\section*{Spin density matrix and Zeeman energy of a model lithium atom}

\textbf{Problem.} A Li atom is modelled by one determinant, with two electrons of opposite spin in the 1s orbital $f_1$ and one in the 2s spin orbital $f_2\chi$:
\begin{equation}
f_1=\sqrt{\zeta^3/\pi}\,e^{-\zeta r},\qquad
f_2=C(1-\kappa r)e^{-\eta r},\qquad
\chi=\begin{pmatrix}\cos(\theta/2)\\ e^{i\varphi}\sin(\theta/2)\end{pmatrix}.
\end{equation}
Orthonormality fixes $C$ and $\kappa$. The exponents $\zeta=2.7/a_0$ and $\eta=0.65/a_0$, with $a_0$ the Bohr radius, are assumed, so the results are the model's. The spin angles are $\theta=60^\circ$ and $\varphi=30^\circ$. A uniform field $B=5$~T points along $+y$. Hold the orbitals fixed, omit the coupling of the field to orbital motion, and take $g=2$.

(a) Find the spin density matrix, its eigenvalues and the spin polarisation at $r_0=2\,a_0$ in the 2s valence region. (b) Find the magnetisation there, the total magnetic moment and the Zeeman energy.

\medskip
\textbf{Solution.}

\textbf{Student:} Why a matrix? Aren't an up density and a down density enough?

\textbf{Lecturer:} They are its diagonal, and a field along $y$ couples to the off-diagonal elements. With the field operator $\psi_\alpha(\mathbf r)$ for spin $\alpha=\uparrow,\downarrow$ along $z$, define
\begin{equation}
\mathsf n_{\alpha\beta}(\mathbf r)=\langle\psi_\beta^\dagger(\mathbf r)\,\psi_\alpha(\mathbf r)\rangle .
\label{eq:def}
\end{equation}
This matrix is Hermitian, so it is a real combination of the unit matrix and the Pauli matrices. Since $\mathrm{Tr}\,\sigma_i=0$ and $\mathrm{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$,
\begin{equation}
\mathsf n=\tfrac12\left(n\,\mathbf 1+\mathbf m\cdot\boldsymbol\sigma\right),\qquad
n=\mathrm{Tr}\,\mathsf n,\qquad
\mathbf m=\mathrm{Tr}(\boldsymbol\sigma\,\mathsf n).
\label{eq:pauli}
\end{equation}
Both the density $n$ and the spin density $\mathbf m$ are numbers per volume. The matrix $\mathbf m\cdot\boldsymbol\sigma$ is traceless and its square is $|\mathbf m|^2\mathbf 1$, so its eigenvalues are $\pm|\mathbf m|$. Those of $\mathsf n$ are therefore
\begin{equation}
n_\pm=\tfrac12\left(n\pm|\mathbf m|\right).
\label{eq:eig}
\end{equation}

\textbf{Student:} Nothing there stops $n_-$ from being negative. Do you need a determinant to rule that out?

\textbf{Lecturer:} No. For any spinor $u$, put $A=\sum_\alpha u_\alpha^*\psi_\alpha(\mathbf r)$. Then $u^\dagger\mathsf n u=\langle A^\dagger A\rangle\ge0$ in any state. Hence $n_-\ge0$, which means
\begin{equation}
|\mathbf m(\mathbf r)|\le n(\mathbf r).
\end{equation}

\textbf{Student:} And how does a field act on this matrix?

\textbf{Lecturer:} Write a local Hermitian $2\times2$ potential as $\mathsf w=v\,\mathbf 1+\mathbf b\cdot\boldsymbol\sigma$, where $v$ and $\mathbf b$ are energies. Equation~\eqref{eq:def} and the same Pauli traces give its energy:
\begin{equation}
W=\int\sum_{\alpha\beta}\mathsf w_{\alpha\beta}\langle\psi_\alpha^\dagger\psi_\beta\rangle\,d^3r
=\int\mathrm{Tr}(\mathsf w\,\mathsf n)\,d^3r
=\int\left(vn+\mathbf b\cdot\mathbf m\right)d^3r .
\label{eq:coupling}
\end{equation}

\textbf{Student:} I would have summed $\mathsf w_{\alpha\beta}\mathsf n_{\alpha\beta}$. Does the index order matter?

\textbf{Lecturer:} Yes. Transposition reverses $\sigma_y$ and leaves $\sigma_x$ and $\sigma_z$ unchanged, so your sum contains $-b_ym_y$. For our field it reverses the Zeeman energy.

\textbf{Student:} But a moment has energy $-\boldsymbol\mu\cdot\mathbf B$. Isn't your plus sign the wrong one?

\textbf{Lecturer:} The electron's moment is opposite to its spin $\mathbf S=\hbar\boldsymbol\sigma/2$. With the Bohr magneton $\mu_B>0$ and $g=2$, the moment operator is $-g\mu_B\mathbf S/\hbar=-\mu_B\boldsymbol\sigma$, and its energy is $+\mu_B\mathbf B\cdot\boldsymbol\sigma$. Thus $\mathbf b$ and the magnetisation $\mathbf M$, the magnetic moment per volume, are
\begin{equation}
\mathbf b=\mu_B\mathbf B,\qquad \mathbf M=-\mu_B\mathbf m,
\label{eq:zeeman}
\end{equation}
and $\mathbf b\cdot\mathbf m=-\mathbf M\cdot\mathbf B$, as you require.

\textbf{Student:} For the atom we still lack $\kappa$ and $C$.

\textbf{Lecturer:} Use $\int_0^\infty r^ke^{-pr}dr=k!/p^{k+1}$. Orthogonality requires $2/(\zeta+\eta)^3=6\kappa/(\zeta+\eta)^4$, and normalisation then fixes $C$:
\begin{equation}
\kappa=\frac{\zeta+\eta}{3}=1.12\,a_0^{-1},\qquad
C^2=\frac{\eta^5}{\pi(\eta^2-3\kappa\eta+3\kappa^2)}=126\ \mathrm{nm}^{-3}.
\end{equation}
For a determinant, Eq.~\eqref{eq:def} is the sum of $\phi\phi^\dagger$ over the occupied orthonormal spin orbitals $\phi$, so $\mathsf n=f_1^2\,\mathbf 1+f_2^2\,\chi\chi^\dagger$. Multiplying out gives $\chi\chi^\dagger=(\mathbf 1+\mathbf s\cdot\boldsymbol\sigma)/2$ with the unit vector
\begin{equation}
\mathbf s=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)=(0.750,\ 0.433,\ 0.500).
\end{equation}
Comparison with Eq.~\eqref{eq:pauli} yields $n=2f_1^2+f_2^2$ and $\mathbf m=f_2^2\,\mathbf s$.

At $r_0$, $f_1^2=0.862\ \mathrm{nm}^{-3}$ and $|\mathbf m|=f_2^2=14.2\ \mathrm{nm}^{-3}$, so $n=15.9\ \mathrm{nm}^{-3}$ and
\begin{equation}
\mathsf n(r_0)=\begin{pmatrix}
11.5 & 5.32-3.07\,i\\
5.32+3.07\,i & 4.41
\end{pmatrix}\mathrm{nm}^{-3}.
\end{equation}
Equation~\eqref{eq:eig} gives $n_+=15.0\ \mathrm{nm}^{-3}$ and $n_-=0.862\ \mathrm{nm}^{-3}$. The polarisation is $|\mathbf m|/n=0.892$.

\textbf{Student:} The valence electron has a definite spin direction. Why isn't the polarisation 1?

\textbf{Lecturer:} The paired core adds to $n$ and nothing to $\mathbf m$, leaving $n_-=f_1^2>0$. The polarisation $f_2^2/(2f_1^2+f_2^2)$ vanishes at the 2s node, $r=1/\kappa=0.896\,a_0$, and tends to 1 as $r\to\infty$ because $\eta<\zeta$.

The densities $n$, $|\mathbf m|$ and $n_-$ are plotted against $r$ on a logarithmic scale for $\zeta=2.7/a_0$ and $\eta=0.65/a_0$, so a wide gap between $n$ and $|\mathbf m|$ means a small polarisation. Inside the 2s node the paired core dominates and $|\mathbf m|$ lies far below $n$. Outside it the core density, and with it $n_-$, keeps falling steeply, and $n$ closes in on $|\mathbf m|$, the polarisation reaching 0.892 at $r_0$.

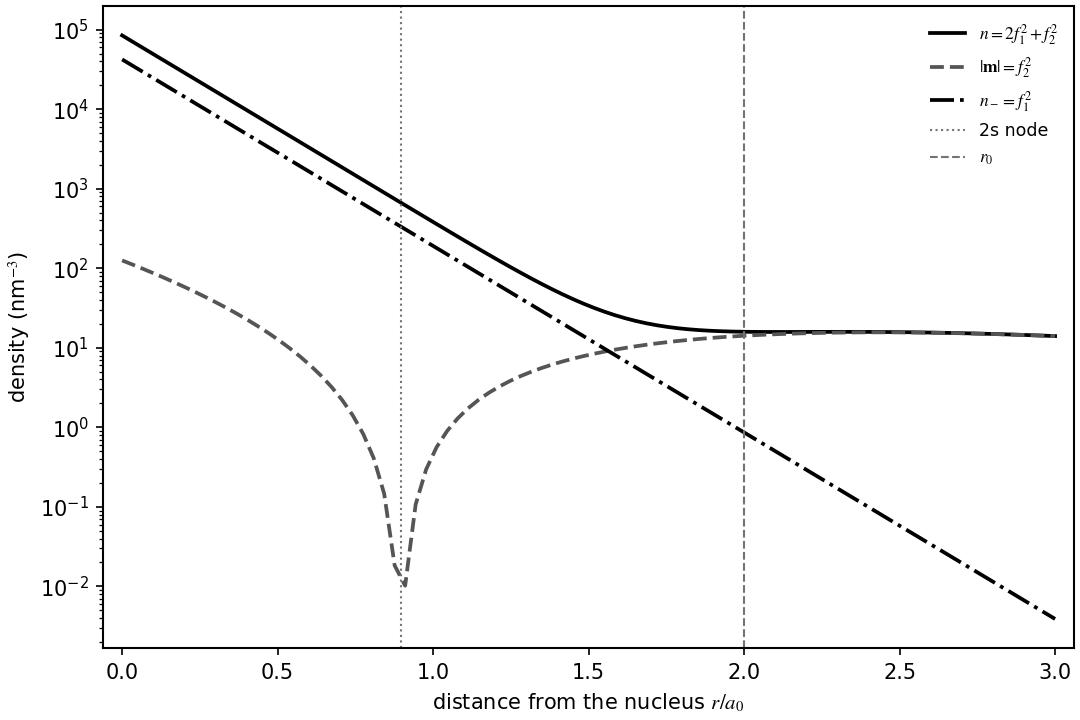

For part (b), Eq.~\eqref{eq:zeeman} gives $|\mathbf M(r_0)|=\mu_Bf_2^2=132$~kA/m, directed along $-\mathbf s$. Since $f_2$ is normalised, $\int\mathbf m\,d^3r=\mathbf s$, and the total moment is $-\mu_B\mathbf s$. The Zeeman term of Eq.~\eqref{eq:coupling} is
\begin{equation}
E_Z=\mu_BB\,s_y=(0.0579\ \mathrm{meV/T})(5\ \mathrm T)(0.433)=0.125\ \mathrm{meV}.
\end{equation}

\textbf{Student:} What would my two densities have given?

\textbf{Lecturer:} Zero, because $\sigma_y$ has no diagonal elements. The whole of $E_Z$ comes from $m_y=-2\,\mathrm{Im}\,\mathsf n_{\uparrow\downarrow}$. Rotating $\chi$ leaves $n$, and hence $\int vn\,d^3r$, unchanged, while $E_Z$ spans $2\mu_BB=0.579$~meV. Its minimum, $-\mu_BB$, occurs with $\mathbf m$ opposite to the field and the magnetic moment along it.